Dear colleague,

When all elastic constants are equal, a dislocation crossing an entire coherent stack meets the same equilibrium limit as in a uniform layer with the stack's total thickness and its thickness-averaged misfit. This test and a test of each single layer do not together secure the stack. Every run of adjacent layers has to pass a test of the same form. I derive these statements below and apply them to five periods of Ge and Si on a Si substrate.

1. PREMISES AND CONVENTIONS

(a) Layers i = 1 … N, counted upward, have thicknesses hᵢ. They lie on a (001) substrate so thick that its own strain is set to zero.

(b) The misfit of layer i is fᵢ = (aᵢ − aₛ)/aₛ, where aᵢ is the stress-free lattice constant of the layer and aₛ that of the substrate. A positive fᵢ means compression in the coherent layer. All strains are kept to first order.

(c) Substrate and layers are isotropic, with one shear modulus μ and one Poisson ratio ν. The free surface is flat.

(d) One isolated dislocation is considered, in a stack that is coherent before it moves. Lattice friction is set to zero, so the result is an equilibrium limit.

(e) The dislocation threads up from the substrate to the free surface. Its upper part, the arm, can glide sideways and leave a straight misfit line in an interface. The arm is far from the point where that line begins.

(f) Let x, y and z point along [1−10], [110] and [001]. The misfit line runs along y. The Burgers vector and the unit normal of the slip plane are

b = b (1/2, 1/2, 1/√2),  n = (√(2/3), 0, −1/√3).

Their scalar product is b/√6 − b/√6 = 0, so the Burgers vector lies in the slip plane.

(g) The tests are made each time a layer has been completed. The misfit line may lie at the bottom of any layer m, while the surface is the top of any layer n ≥ m. For this run of layers I write

S = Σ fᵢhᵢ,  D = Σ hᵢ,  both sums from i = m to n.

D is the depth of the misfit line below the surface.

2. STRESS IN THE COHERENT LAYERS

The substrate fixes the in-plane lattice of every layer, so the in-plane elastic strains are εxx = εyy = −fᵢ. The free surface requires σzz = 0. With the Lamé constant λ = 2μν/(1 − 2ν), this condition reads

λ(εzz − 2fᵢ) + 2μεzz = 0,

which gives εzz = 2νfᵢ/(1 − ν). Inserting this strain into σxx = λ(εzz − 2fᵢ) − 2μfᵢ yields

σxx = σyy = −M fᵢ,  M = 2μ(1 + ν)/(1 − ν).

The shear stresses vanish. The stress in a layer thus depends on its own misfit and not on its neighbours.

3. DRIVING FORCE ON THE ARM

Let the arm advance by dy. Whatever its shape in the slip plane, this translation sweeps a strip in layer i. The plane makes an angle with the surface whose sine is √(2/3), so the strip has the area hᵢ dy/√(2/3).

The coherency stress does work b·σ·n per unit area of slip. Since n has no y component and the stress has no z components, the x term remains:

b·σ·n = σxx (b/2) √(2/3).

Multiplying by the strip area cancels the inclination of the plane. The work in layer i is σxx b hᵢ dy/2. Summing over the run gives a force of magnitude

F = (Mb/2) |S|.

The absolute value appears because reversing the direction of glide reverses the sign of the work. An arm can therefore move to one side to relieve compression and to the other side to relieve tension.

An energy count confirms the factor. Place parallel misfit lines at a large spacing L. They change the mean strain εxx of every layer in the run by δ = b/(2L), with the sign that relieves a positive S. The elastic energy per area of the run is

U = [μ/(1 − ν)] Σ hᵢ[(δ − fᵢ)² + fᵢ² − 2νfᵢ(δ − fᵢ)].

Its derivative at δ = 0 is −MS. The energy released per area is MSδ to first order, and per length of one line it is MSδL = MbS/2, in agreement with F.

4. COST OF THE MISFIT LINE

The Burgers vector has a screw part b/2 along the line. The edge part has the square b²/4 + b²/2 = 3b²/4. At a distance r on the slip plane, the line's own shear stress is μ(b/2)/(2πr) along the line, and μ(√3b/2)/[2π(1 − ν)r] across it. Half the product of stress and slip, integrated from r₀ to R, is the energy per length in an infinite body. It equals A ln(R/r₀), with

A = (μb²/4π)[1/4 + 3/(4(1 − ν))] = μb²(4 − ν)/[16π(1 − ν)].

Since the elastic constants are equal, the interfaces exert no image force. For a straight line parallel to the free surface of a homogeneous half-space, the Barnett–Lothe image-force theorem gives an attraction A/D per length towards the surface. Moving the line deeper takes work against this force, so its energy E obeys dE/dD = A/D. Integration gives

E(D) = A ln(αD/b).

The number α contains the core energy. It is taken to be the same at every interface, and αD/b > 1 is required so that E is positive.

5. THE BALANCE

When the arm advances by dy, the misfit line grows by dy. The arm itself is merely translated, so its own energy stays the same. The total energy changes by [E(D) − F] dy. Advance does not lower the energy if F ≤ E(D). Dividing by Mb/2 turns this condition into

|S| ≤ Λ ln(αD/b),  Λ = A/(Mb/2) = b(4 − ν)/[16π(1 + ν)].   (test of a run)

The shear modulus has cancelled. The left side contains the layers through their misfit sum, and the right side contains them through their total thickness.

6. THE WHOLE STACK AND ITS UNIFORM EQUIVALENT

For an arm that crosses all N layers, D is the total thickness H = Σhᵢ. Define the mean misfit

f̄ = Σfᵢhᵢ / Σhᵢ.

Then S = f̄H, and the test becomes

|f̄| H ≤ Λ ln(αH/b).

A uniform layer of thickness H and misfit f̄ has the same misfit sum f̄H and the same line depth H. Both sides of its test are identical to those of the stack. This proves the average-misfit criterion under the premises above. The driving force follows from the misfit sum alone, for given b and M, whereas the limit also needs H.

For f̄ ≠ 0 the criterion defines a critical thickness. The function

g(H) = |f̄|H − Λ ln(αH/b)

has the slope |f̄| − Λ/H. It falls up to H = Λ/|f̄| and rises beyond. If its minimum is negative, the larger root of g = 0 is the critical thickness H_c, and every greater thickness at the same mean misfit fails.

7. WHY THE SHORTER RUNS COUNT

The derivation holds for each choice of m and n. The stack withstands all the arm motions considered here if, and only if, every run passes its test. Single layers are the runs with m = n, and the whole stack is the run with m = 1 and n = N.

These two kinds of test do not imply the others. Take four layers of equal thickness h with misfits −f, −f, +f, +f from the substrate upward, where f > 0. Choose f so that each layer is exactly at its own limit, fh = Λ ln(αh/b). The whole stack has S = 0 and passes. The upper two layers together have S = 2fh, and this exceeds what their depth 2h allows by

2Λ ln(αh/b) − Λ ln(2αh/b) = Λ ln[αh/(2b)].

For αh/b > 2 this excess is positive, so the pair fails although each layer and the whole stack pass.

Layers of zero misfit shorten the list of tests. Removing such a layer from the top or bottom of a run leaves S unchanged and reduces D, which lowers the allowed sum. The most severe runs therefore begin and end with a strained layer.

For strained layers of misfit f and thickness h, separated by unstrained spacers of thickness s, a run with q strained layers has

S = qfh,  D = qh + (q − 1)s.

8. FIVE PERIODS OF GE AND SI

The stack starts with Ge on the Si substrate. Each period consists of 5 nm Ge followed by 50 nm Si. The Si layers have zero misfit.

For the common Poisson ratio I use the cube-axis expression ν = C₁₂/(C₁₁ + C₁₂) with the compiled values for Si, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018). This gives ν = 0.279, which the model applies to the Ge layers as well. The remaining parameters are assumed: a Ge misfit f = 0.04, a Burgers length b = 0.38 nm and a core parameter α = 4. The results are those of this model stack. They begin with Λ = 0.0220 nm.

The finished stack has

H = 275 nm,
S = 1 nm,
f̄ = 0.364 %.

Its allowed misfit sum is Λ ln(αH/b) = 0.175 nm. The actual sum is 5.70 times as large, so the finished stack is beyond its equilibrium limit. A uniform layer with the same mean misfit has the critical thickness H_c = 35.9 nm. This is less than one period, so a single completed period already fails.

The next table treats the moments when q Ge layers are complete and the last of them is still uncovered. The misfit line lies at the bottom of the first Ge layer. The last column gives the largest Ge thickness h_q that passes the test of that run with the Si spacers kept at 50 nm. It is the root of qfh = Λ ln(αD/b), and the larger root for q = 1. For q ≥ 2 the difference of the two sides is convex in h and negative at h = 0, so there is one positive root.

q | D (nm) | S (nm) | allowed S (nm) | ratio | h_q (nm)
1 | 5 | 0.200 | 0.0872 | 2.29 | 1.53
2 | 60 | 0.400 | 0.142 | 2.82 | 1.74
3 | 115 | 0.600 | 0.156 | 3.84 | 1.28
4 | 170 | 0.800 | 0.165 | 4.85 | 1.02
5 | 225 | 1 | 0.171 | 5.85 | 0.844

Every ratio exceeds 1. The first Ge layer already fails its own test, and the ratio grows with each further Ge layer.

The last column shows how the tests would govern a redesign. A single Ge layer may be up to 1.53 nm thick, but five of them must be no thicker than 0.844 nm each, since the run with q = 5 has the smallest h_q. After the final Si layer has been added, the whole-stack test alone would allow 0.868 nm. A Ge thickness between these last two values passes the single-layer test and the test of the finished stack, yet it fails just before the final Si layer is grown. In this model, the Ge thickness of the five-period design therefore has to be set by the uncovered fifth Ge layer together with everything beneath it down to the substrate.

As the Ge layers are made thicker, the run with five of them is the first to reach the equilibrium limit, at 0.844 nm, and the run with two is the last, at 1.74 nm. The curves give the ratio of S to the allowed S for runs that start at the first Ge layer and end at the uncovered Ge layer q. All Ge layers have the same thickness h, the Si spacers are kept at 50 nm, and the misfit f = 0.04, b = 0.38 nm and α = 4 are unchanged.

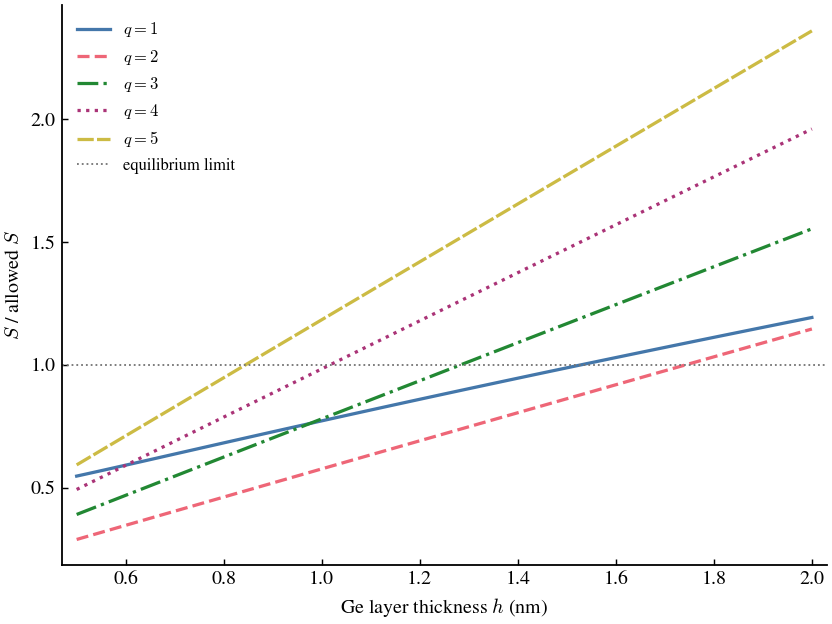

